# Which density belongs to which mobility?

A disordered semiconductor is measured in two ways at 100 K. In a uniform bulk sample, the mobility is the conductivity divided by the carrier charge density. In a transistor it comes from a slope, $\mu_{FE}=dG/dQ$, where $G$ is the sheet conductance of the film and $Q$ the gate-induced charge per area.

Both are calculated here for a model material: carriers hop between localized states whose energies form an exponential tail of width $kT_0$. A percolation formula gives the local conductivity, and Poisson's equation gives the carrier profile under the gate.

The black line is the bulk sample. Each colour is one transistor film, and its four values of $\mu_{FE}$ are plotted twice: once against the carrier density at the gate interface, $n_s$, and once against the average over the film, $\bar n=Q/(ed)$, with $e$ the elementary charge and $d$ the film thickness.

Cover the legend and the two headings inside the frame. From the positions and slopes alone:

1. Decide which group of points uses which density.
2. Order the three films by thickness, and find the thickness ratios.
3. Find $T_0$, given that the bulk mobility varies as $n^{T_0/T-1}$, where $n$ is the carrier density and $T$ the temperature.

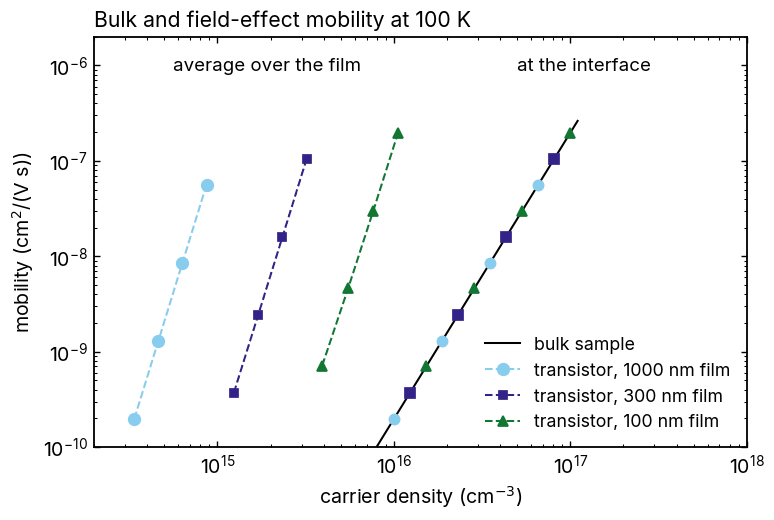

## Line of reasoning

**The two densities.** The gate draws carriers towards the interface, so the average must be smaller than the interface value. It also contains $d$, which separates the films. The three dashed lines on the left are therefore plotted against $\bar n$. On the right, all three colours fall on the black line: there, film thickness has dropped out.

This meeting of two different measurements has a simple origin. In a film much thicker than the charge layer, a little more gate charge shifts the existing carrier profile deeper and adds a thin slice at the interface. The slice contributes conductance in proportion to the local conductivity $\sigma_s$, and charge in proportion to the local charge density $en_s$. Hence

$$\mu_{FE}=\frac{dG}{dQ}=\frac{\sigma_s}{en_s},$$

which is the bulk mobility at density $n_s$. A derivative taken over the whole film reports on its surface.

The argument assumes that conductivity is a local function of density. At $n_s=10^{17}$ cm⁻³ the current-carrying layer is only about 1.5 nm thick, comparable with the hops themselves, so a percolation calculation in the graded layer could move the points off the line.

**The films.** Draw a horizontal line at $10^{-8}$ cm²/(V s). Equal mobility means equal $n_s$, and in thick films this requires nearly equal $Q$. The average then varies as $1/d$: the leftmost film is the thickest. Read the three densities where your line cuts the dashed ones; their inverse ratios are the thickness ratios. Now uncover the legend to check them.

**The tail.** Count the decades that the black line climbs between $10^{16}$ and $10^{17}$ cm⁻³. That number is $T_0/T-1$. Add one and multiply by 100 K; you should obtain $kT_0\approx34$ meV.

## What the steeper lines measure

Compare the lowest and highest light blue circles on the left with their partners on the right. The rise is the same, but the horizontal run on the logarithmic axis is half as long. The slope has doubled, though the material has not changed.

The gap between partners explains why. The length

$$w=d\,\frac{\bar n}{n_s}$$

is the thickness that the charge would have if it were all packed at the interface density. For the 1000 nm film, the lowest pair gives

$$w\approx1000\ \text{nm}\times\frac{3.4\times10^{14}}{1.0\times10^{16}}=34\ \text{nm},$$

and the highest pair

$$w\approx1000\ \text{nm}\times\frac{8.7\times10^{14}}{6.6\times10^{16}}\approx13\ \text{nm}.$$

While $n_s$ grows 6.6-fold, the layer shrinks by a factor of 2.6, close to $\sqrt{6.6}$. Thus $w\propto n_s^{-1/2}$ and $Q=en_sw\propto n_s^{1/2}$. A mobility exponent fitted against gate charge in such a thick film must therefore be halved before it is compared with the bulk exponent.